## Closest approach and reflection limit at a planar screened sidewall

**Problem.** A Cl⁺ ion with kinetic energy $E=$ 300 eV approaches a Ge(100) sidewall at the glancing angle $\theta=$ 2°, measured from the wall plane. The wall is modelled as one flat sheet of fixed atoms. Ion and atom, a distance $r$ apart, have the potential energy

$$U(r)=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0 r}\,e^{-r/a}.$$

| Quantity | Value |
|---|---|
| atomic number of Cl, $Z_1$ | 17 |
| atomic number of Ge, $Z_2$ | 32 |
| areal density of the sheet, $N$ (assumed) | 6 nm⁻² |
| screening length, $a$ (assumed) | 0.015 nm |
| spacing of deeper planes, $d$ (assumed) | 0.14 nm |

The ion feels $U$ averaged over the sheet and no other force, and it loses no energy to electrons. The coordinate $y$ is the distance from the plane of the nuclei, positive on the vacuum side.

(a) Find the averaged potential and its height $V_0$.
(b) Find the closest approach $y_t$.
(c) Find the reflection limit at 300 eV and at 1000 eV.
(d) Find the length of wall over which the ion is turned, and compare it with the atomic spacing.

**Solution, as comments on each step**

**(a) Where the $1/r$ goes.** A ring of radius $\rho$ and width $d\rho$ in the sheet holds $2\pi N\rho\,d\rho$ atoms, all at $r=\sqrt{\rho^2+y^2}$. At fixed $y$, $\rho\,d\rho=r\,dr$. This factor $r$ cancels the $1/r$ of the pair potential:

$$V(y)=\frac{NZ_1Z_2e^2}{2\varepsilon_0}\int_{|y|}^{\infty}e^{-r/a}\,dr=V_0e^{-|y|/a},\qquad V_0=\frac{NZ_1Z_2e^2a}{2\varepsilon_0}.$$

The factor 2 in the denominator is $4\pi$ from Coulomb's law divided by $2\pi$ from the ring. The cancellation also makes $V(0)=V_0$ finite, although $U$ diverges at each nucleus. $V_0$ is therefore the barrier of the averaged sheet and not that of an atom.

With $e^2/(2\varepsilon_0)=$ 9.05 eV nm,

$$V_0=(6\ \mathrm{nm^{-2}})(17)(32)(9.05\ \mathrm{eV\,nm})(0.015\ \mathrm{nm})=443\ \mathrm{eV}.$$

**(b) Which energy meets the barrier.** $V$ depends on $y$ alone, so the force has no component along the wall and the parallel velocity $v\cos\theta$ is conserved. Subtracting the constant parallel energy from the total leaves, for an ion of mass $M$,

$$\tfrac12M\dot y^2+V_0e^{-y/a}=E\sin^2\theta\qquad(y\ge 0).$$

The normal energy far from the wall is

$$E\sin^2\theta=(300\ \mathrm{eV})\sin^2(2^\circ)=0.365\ \mathrm{eV}.$$

At the turning point $\dot y=0$, hence

$$y_t=a\ln\frac{V_0}{E\sin^2\theta}=(0.015\ \mathrm{nm})\ln\frac{443\ \mathrm{eV}}{0.365\ \mathrm{eV}}=0.107\ \mathrm{nm}.$$

The ion leaves with its normal velocity reversed, so the exit angle equals $\theta$.

**How the assumed $a$ enters.** The screening length stands before the logarithm and also inside $V_0$. At fixed $N$, $E$ and $\theta$,

$$\frac{\partial y_t}{\partial a}=\ln\frac{V_0}{E\sin^2\theta}+1=\frac{y_t}{a}+1=8.10.$$

A small change in $a$ thus shifts $y_t$ by 8.10 times that change.

**Why one plane suffices here.** Identical planes at depths $d,2d,\ldots$ add a geometric series. For $y\ge0$ they replace $V_0$ by $V_0/(1-e^{-d/a})$ and move the turning point outward by

$$\Delta y=-a\ln(1-e^{-d/a})=1.33 × 10⁻⁶\ \mathrm{nm},$$

which is less than a thousandth of $y_t$.

**(c) What a negative answer means.** If $E\sin^2\theta>V_0$, the logarithm is negative. That value is not a penetration depth: behind the sheet the potential is $V_0e^{-|y|/a}$ and falls again, so the ion crosses $y=0$ and does not turn. Reflection in front of the sheet requires

$$E\sin^2\theta<V_0.$$

At equality the ion reaches the plane with zero normal velocity.

At 300 eV, $E<V_0$. Since $\sin^2\theta\le1$, the condition holds at every angle, and the averaged sheet has no limiting angle. At 1000 eV, $E>V_0$ and a limit exists:

$$\theta_c=\arcsin\sqrt{\frac{V_0}{E}}=\arcsin\sqrt{\frac{443\ \mathrm{eV}}{1000\ \mathrm{eV}}}=41.7^\circ.$$

**(d) How much wall does the turning.** Let $x=v t\cos\theta$ be the distance along the wall from the turning point. Dividing the energy equation by $\tfrac12Mv^2\cos^2\theta$ gives

$$\left(\frac{dy}{dx}\right)^2=\tan^2\theta\left[1-e^{-(y-y_t)/a}\right],$$

with the solution

$$y=y_t+2a\ln\cosh\frac{x\tan\theta}{2a}.$$

The mass has dropped out: at equal $E$ and $\theta$, it changes the timing but not the path.

Define the turning length $L$ as the integral of the normal force over $x$, divided by the peak force. The normal momentum changes by $2Mv\sin\theta$, and $dx=v\cos\theta\,dt$, so the integral is $2Mv^2\sin\theta\cos\theta=4E\sin\theta\cos\theta$. The peak force is $V(y_t)/a=E\sin^2\theta/a$. Therefore

$$L=4a\cot\theta=4(0.015\ \mathrm{nm})\cot(2^\circ)=1.72\ \mathrm{nm}.$$

The stretch of length $L$ centred on the turning point delivers the fraction $\tanh 1=$ 0.762 of the momentum change. The mean atomic spacing is $N^{-1/2}=$ 0.408 nm, so $L$ spans 4.21 spacings.

**Two limits, not one.** Take as the criterion for averaging along the path that $L$ be at least one spacing. Averaging across the path remains a premise. The criterion reads

$$\tan\theta\le4a\sqrt N,\qquad \theta\le\theta_s=8.36^\circ.$$

The given ion meets it. At 300 eV this criterion, and not the barrier, bounds the angles at which the formula for $y_t$ may be used. At 1000 eV, $\theta_c$ exceeds $\theta_s$, so the calculated crossing angle belongs to the smooth sheet and fails the criterion for a sheet of separate atoms.

The barrier limit satisfies the criterion when $\theta_c\le\theta_s$. Using $1/\sin^2\theta_s=1+\cot^2\theta_s$, this becomes

$$E\ge V_0\left(1+\frac{1}{16a^2N}\right)=21.0\ \mathrm{keV}.$$

Which of the two limits is the stricter one at a given ion energy? The plot shows $\theta_c$ and $\theta_s$ against $E$ for $E>V_0$, with $N=$ 6 nm⁻² and $a=$ 0.015 nm held fixed. The averaging limit $\theta_s$ stays constant and is the lower one up to 21.0 keV, while beyond this energy the falling barrier limit $\theta_c$ lies below it.

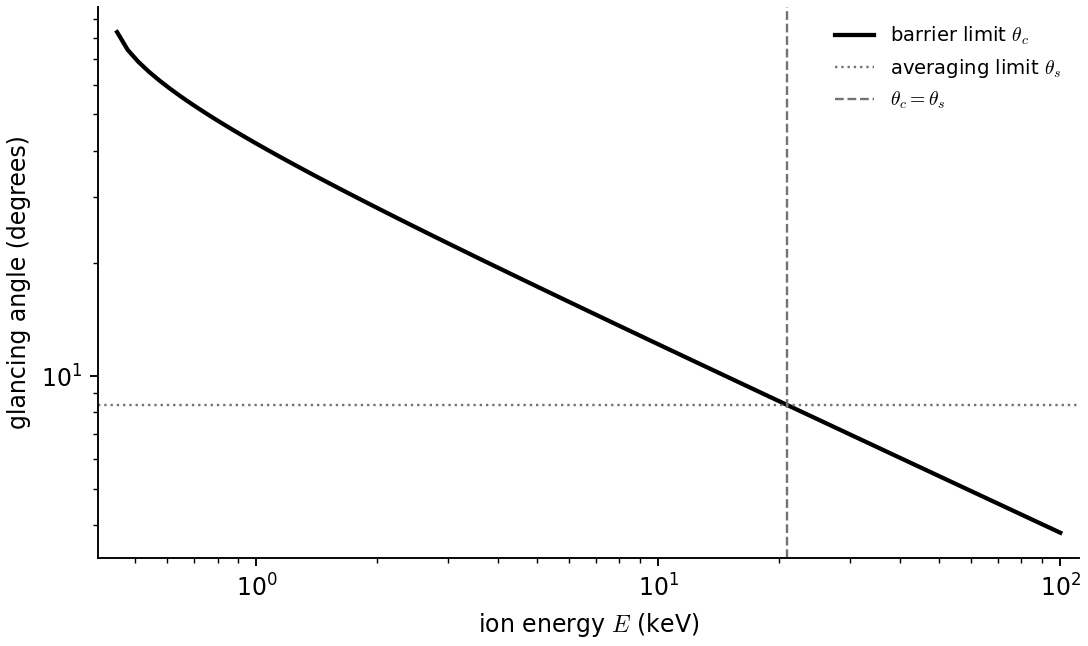

